# Carbon removed per cycle from the oxygen coverage: limits and scaling

## 1. Premises and result

Cycle: oxygen adsorbs on a carbon film; directed ions then release the products.

- $N_O$: oxygen atoms leaving per area and cycle.
- $n_C$: carbon atoms per volume of film.
- $\phi$: fraction of the product molecules that are CO; the rest are CO$_2$.
- $d$: film thickness removed per cycle.

Premises: all the oxygen leaves as CO or CO$_2$; carbon leaves in no other form; hydrogen from the removed volume leaves in oxygen-free products; the remaining film keeps its composition and density.

Let $M$ product molecules leave per area. They carry

$$N_O=M[\phi+2(1-\phi)]=M(2-\phi)$$

oxygen atoms and $M$ carbon atoms. The carbon column is $n_C d=M$, so

$$\boxed{d=\frac{N_O}{n_C(2-\phi)}}$$

For equal numbers of CO and CO$_2$ molecules, $\phi=1/2$ and $d=2N_O/(3n_C)$.

The oxygen share of the CO channel is a different fraction:

$$\psi=\frac{\phi}{2-\phi},\qquad d=\frac{N_O}{n_C}\,\frac{1+\psi}{2}.$$

At $\phi=1/2$, $\psi=1/3$. Inserting $\psi$ in place of $\phi$ in the boxed formula would be an error.

## 2. Dimensional analysis

Count atoms as a unit independent of length. Then $N_O$ has dimension atoms/length$^2$ and $n_C$ atoms/length$^3$. The one length they form without a leftover atom unit is $N_O/n_C$:

$$d=\frac{N_O}{n_C}f(\phi).$$

The atom balance supplies $f=1/(2-\phi)$. The independent atom unit is justified because the balance is linear: multiplying $N_O$ and $n_C$ by a common factor leaves $d$ unchanged.

Consequences at fixed $\phi$:

- $d\propto N_O$, with no correction term at small or large $N_O$.
- $d\propto 1/n_C$, likewise.

A crossover in $N_O$ appears when $d$ is compared with a second length. Take the mean carbon spacing $a=n_C^{-1/3}$:

$$\frac da=\frac{N_O\,n_C^{-2/3}}{2-\phi}.$$

One spacing per cycle is reached at $N_O^*=(2-\phi)n_C^{2/3}$. Below $N_O^*$, $d$ is an area average smaller than one spacing.

## 3. Product fraction: $\phi\to0$ and $\phi\to1$

**CO$_2$-rich.** Expand about $\phi=0$:

$$d=\frac{N_O}{2n_C}\left[1+\frac{\phi}{2}+O(\phi^2)\right].$$

**CO-rich.** With $q=1-\phi$, $2-\phi=1+q$:

$$d=\frac{N_O}{n_C}\left[1-q+O(q^2)\right].$$

**Crossover.** Multiply each first-order form by $n_C(2-\phi)/N_O$ and subtract from 1. The relative deficits are

$$1-\left(1+\frac\phi2\right)\left(1-\frac\phi2\right)=\frac{\phi^2}{4},\qquad 1-(1-q)(1+q)=(1-\phi)^2.$$

They are equal at $\phi/2=1-\phi$, hence $\phi^*=2/3$, where each deficit is $1/9$. At the same point the two channels carry equal oxygen, since $\phi=2(1-\phi)$.

The setting, $\phi=1/2$, lies on the CO$_2$-rich side. There the CO$_2$-rich form has a deficit of $1/16$, the CO-rich form one of $1/4$.

## 4. Exposure and ion fluence

$N_O$ depends on both half-cycles. Model premises:

- $N_s$ sites per area, each holding one oxygen atom; a departure restores a free site.
- Oxygen atoms arrive with flux $\Gamma_O$ for time $t_O$ and stick on free sites with probability $s$, without desorption.
- Ions arrive with flux $\Gamma_i$ for time $t_i$; each adsorbed oxygen atom leaves with cross section $\sigma$, at constant $\phi$.

The dimensionless doses are

$$u=\frac{s\Gamma_O t_O}{N_s},\qquad v=\sigma\Gamma_i t_i.$$

During exposure the free fraction decays by $e^{-u}$; during ion impact the occupied fraction decays by $e^{-v}$. Put $A=1-e^{-u}$ and $B=1-e^{-v}$. Let $\theta$ be the occupied fraction after exposure. In the periodic state

$$\theta=(1-B)\theta+[1-(1-B)\theta]A
\;\Rightarrow\;\theta=\frac{A}{1-(1-A)(1-B)}.$$

The fraction $B\theta$ leaves, so $N_O=N_s g$ with

$$g(u,v)=\frac{(1-e^{-u})(1-e^{-v})}{1-e^{-(u+v)}}=\frac{2}{\coth(u/2)+\coth(v/2)}.$$

Uptake equals loss in the periodic state. The boxed result therefore also holds with $N_O$ read as the oxygen newly adsorbed per cycle, even if some oxygen remains after the ion step. Starting from a clean surface, cycle $n$ removes $g[1-e^{-n(u+v)}]$ in units of $N_s$.

**Both doses small.** With $\coth(x/2)=2/x+x/6+\dots$,

$$g=\frac{uv}{u+v}\left[1-\frac{uv}{12}+\dots\right].$$

The smaller dose controls: $g\to v$ for $v\ll u\ll1$, and $g\to u$ for $u\ll v\ll1$. The exchange of control lies at $u=v$.

**Both doses large.**

$$g=1-e^{-u}-e^{-v}+\dots$$

**One dose varied, $v$ fixed.**

$$u\to0:\quad g=u\left[1-\frac u2\coth\frac v2+\dots\right]$$

$$u\to\infty:\quad g=B\left[1-Be^{-u}+\dots\right]$$

The initial line $g=u$ meets the plateau $g=B$ at

$$u^*=1-e^{-v}.$$

Thus $u^*\to v$ for weak ion removal and $u^*\to1$ for complete removal. Since $g(u,v)=g(v,u)$, the same limits hold with the doses exchanged, and $v^*=1-e^{-u}$.

The meeting of the initial line and the plateau at $u^*$ is plotted with the full $g(u,v)$ against $u$, for an assumed ion dose fixed at $v$ = 3. The full curve follows the line at small $u$, bends over around $u^*$ and approaches the plateau from below. At $u^*$ itself, where both limiting forms give 0.950, the full result is 0.594.

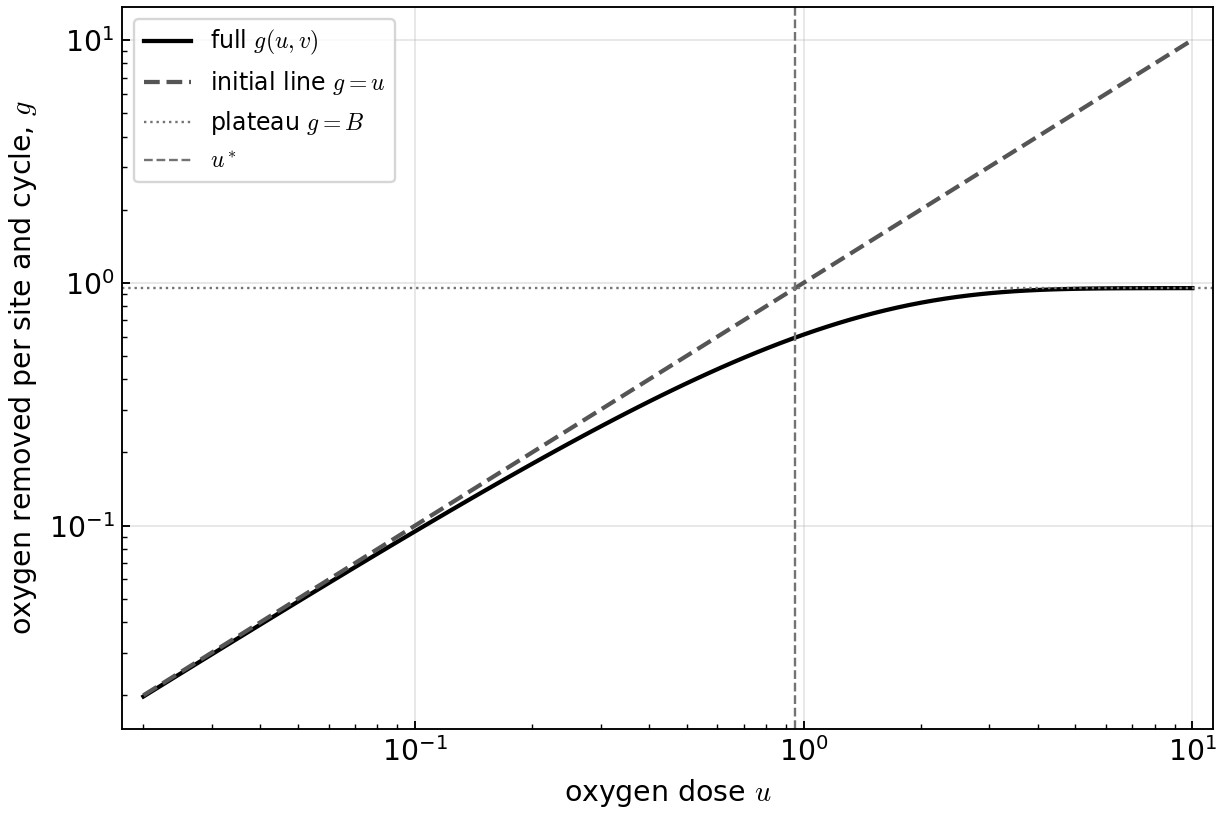

## 5. Inclined walls

Let a wall make an angle $\delta$ with the ion direction. Its fluence per wall area is reduced by $\sin\delta$. Assume that $N_s$, $u$, $\phi$ and $\sigma$ are the same as on the floor, which faces the ions. Then

$$\frac{d_{wall}}{d_{floor}}=\frac{g(u,v\sin\delta)}{g(u,v)},$$

with $d_{wall}$ measured normal to the wall. For small $\delta$ at fixed $u$ and $v$,

$$g(u,v\sin\delta)=v\sin\delta\left[1-\frac{v\sin\delta}{2}\coth\frac u2+\dots\right].$$

A wall parallel to the ions has zero removal in this model. The linear regime meets the wall's plateau at $\sin\delta^*=(1-e^{-u})/v$, provided this ratio is at most 1.

## 6. Hydrogen content

Let $\eta$ be the number of hydrogen atoms per carbon atom and $\rho$ the mass density. Then

$$n_C=\frac{\rho}{m_C+\eta m_H},\qquad
d=\frac{N_O m_C}{\rho(2-\phi)}\left(1+\eta\frac{m_H}{m_C}\right).$$

At fixed $\rho$:

- Small $\eta$: the hydrogen-free thickness, with relative correction $+\eta m_H/m_C$.
- Large $\eta$ (formal limit): $d\to N_O\eta m_H/[\rho(2-\phi)]$, with relative correction $+m_C/(\eta m_H)$.
- Crossover: $\eta=m_C/m_H$, where both elements contribute equal mass.

**Water as an additional product.** Relax one premise: a fraction $w$ of the released hydrogen leaves as H$_2$O. Keep $\phi$ as the CO fraction of the carbon-bearing molecules. Each removed carbon atom then costs $w\eta/2$ further oxygen atoms:

$$d_w=\frac{N_O}{n_C(2-\phi+w\eta/2)}=\frac{d}{1+z},\qquad z=\frac{w\eta}{2(2-\phi)}.$$

- $z\ll1$: $d_w=d(1-z+\dots)$.
- $z\gg1$: $d_w=(d/z)(1-1/z+\dots)=[2N_O/(n_Cw\eta)](1-1/z+\dots)$.
- Crossover: $z=1$, or $w\eta=2(2-\phi)$.

At fixed $\rho$ and $N_O$, hydrogen lowers the carbon density but consumes oxygen. Differentiating

$$d_w=\frac{N_O}{\rho}\,\frac{m_C+\eta m_H}{2-\phi+w\eta/2}$$

with respect to $\eta$ gives the sign of $m_H(2-\phi)-m_Cw/2$. The effects cancel for every $\eta$ at

$$w_0=2(2-\phi)\frac{m_H}{m_C}.$$

For $w<w_0$ more hydrogen raises $d_w$; for $w>w_0$ it lowers it.

## 7. Numbers for a model hydrogenated carbon film

Given: $\phi=1/2$, $m_C$ = 12.011 amu, $m_H$ = 1.008 amu.

Assumed: $\rho$ = 1700 kg/m$^3$, $\eta$ = 0.4, $N_s$ = 1.2 × 10¹⁵ cm$^{-2}$, $u$ = 3, $v$ = 3. All thicknesses below are results of this model.

**Doses.** $g$ = 0.905, so $N_O$ = 1.09 × 10¹⁵ cm$^{-2}$. The crossover is $u^*$ = 0.950; the assumed $u$ lies above it. The shortfall from full site use is $1-g$ = 0.0949; the leading estimate $e^{-u}+e^{-v}$ gives 0.0996.

**Thickness.** $n_C$ = 8.25 × 10²² cm$^{-3}$, and

$$d=\frac{2N_O}{3n_C},$$

which is 0.0878 nm per cycle.

| $\phi$ | carbon atoms per oxygen atom | $d$ (nm) at the same $N_O$ |
|---|---|---|
| 0 | 1/2 | 0.0659 |
| 1/2 | 2/3 | 0.0878 |
| 2/3 | 3/4 | 0.0988 |
| 1 | 1 | 0.132 |

**Spacing.** $a$ = 0.230 nm and $N_O^*$ = 2.84 × 10¹⁵ cm$^{-2}$. Here $N_s<n_C^{2/3}$. Since $N_O\le N_s$ and $2-\phi\ge1$, no choice of doses or product fraction removes a full mean spacing per cycle from this model film.

**Wall.** For an assumed $\delta$ = 1°, the wall loses 0.00494 nm per cycle normal to itself, a fraction 0.0562 of the floor removal. The linear-to-plateau crossover is at $\delta^*$ = 18.5°.

**Hydrogen.** The mass crossover is at $\eta$ = 11.9. The hydrogen correction to the thickness at fixed density is 3.36 %. If all released hydrogen left as water ($w=1$), then $z$ = 0.133 and the thickness would fall to 0.0775 nm at the same $N_O$; the crossover $z=1$ would require $\eta=3$. The cancellation fraction is $w_0$ = 0.252.

## 8. Scaling summary

Under the premises of sections 1 and 4,

$$d=\frac{N_s}{n_C}\,\frac{g(u,v)}{2-\phi}.$$

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| $N_O$ | $d<a$ | $d>a$ | $(2-\phi)n_C^{2/3}$ |
| $\phi$ | $N_O/(2n_C)$ | $N_O/n_C$ | $2/3$ |
| $u$ at fixed $v$ | $g\to u$ | $g\to1-e^{-v}$ | $1-e^{-v}$ |
| $v$ at fixed $u$ | $g\to v$ | $g\to1-e^{-u}$ | $1-e^{-u}$ |
| $\eta$ at fixed $\rho$, $w=0$ | $d$ independent of $\eta$ | $d\propto\eta$ | $m_C/m_H$ |

The product fraction changes $d$ by at most a factor of 2 at fixed $N_O$ and $n_C$. Either dose can reduce $d$ to zero.